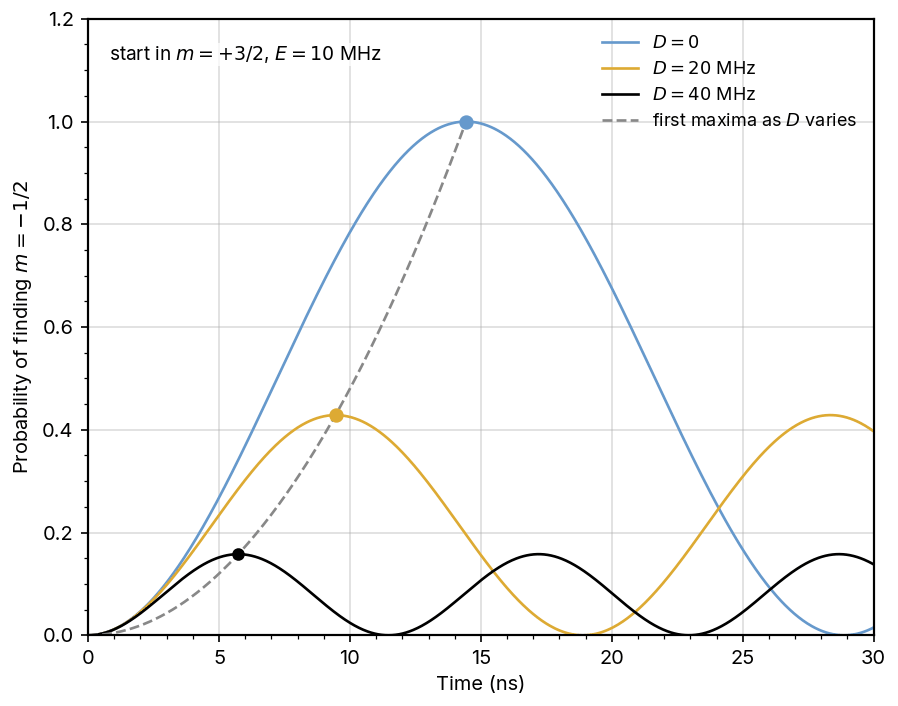

An electron spin of 3/2 has four basic states, labelled $m=+3/2,+1/2,-1/2,-3/2$. The negatively charged silicon vacancy, a missing atom in silicon carbide, carries such a spin. The curves are calculated for an ideal spin of this kind, with no magnetic field and no disturbance from outside. It starts in $m=+3/2$, and its surroundings let it pass over to $m=-1/2$ and back.

Two quantities govern the traffic, both given as frequencies. $E$ couples the two states and is the same for all three curves. $D$ sets them apart in energy: the larger it is, the worse they match.

Follow the three coloured dots from right to left. As $D$ grows, the first maximum comes earlier and lies lower. The dashed line joining the dots bends upwards from the origin, so height is not simply proportional to time. Test a square law instead. The yellow dot lies at about 9.5 ns and 0.43, the black one at about 5.7 ns. The ratio of the times is 0.60, and its square is 0.36. The black dot should therefore have a height of about $0.36\times0.43\approx0.15$. Compare that with the vertical axis.

The law holds because a single quantity controls both time and height:

$$\Delta=\sqrt{D^2+3E^2}.$$

The first maximum comes at the time $t_1=1/(4\Delta)$ and has the height $P_1=3E^2/\Delta^2$. A larger mismatch makes the spin oscillate faster, but each swing carries it less far. Since $t_1$ falls as $1/\Delta$ and $P_1$ as $1/\Delta^2$, eliminating $\Delta$ gives

$$P_1=48\,E^2t_1^2 .$$

$D$ has dropped out. With $E$ fixed, changing $D$ only slides the first maximum along one parabola, which ends at the blue dot, where $D=0$ and the transfer is complete.

Now place a curve that has not been drawn, the one for $D=30$ MHz. With $E=10$ MHz, $D^2+3E^2$ rises from 300 MHz² at $D=0$ to 1200 MHz². That is a factor of four, so $\Delta$ doubles. Halve the time of the blue dot, take a quarter of its height, and mark the point. It should fall on the dashed line.

**Try it.** For another value of $D$, with the same $E$, the first maximum comes at one third of the blue dot's time. How high is it, and what is $D$?

*Answer:* The height is $1/9\approx0.11$. $\Delta$ has tripled, so $D^2+300=2700$ (in MHz²), and $D\approx49$ MHz.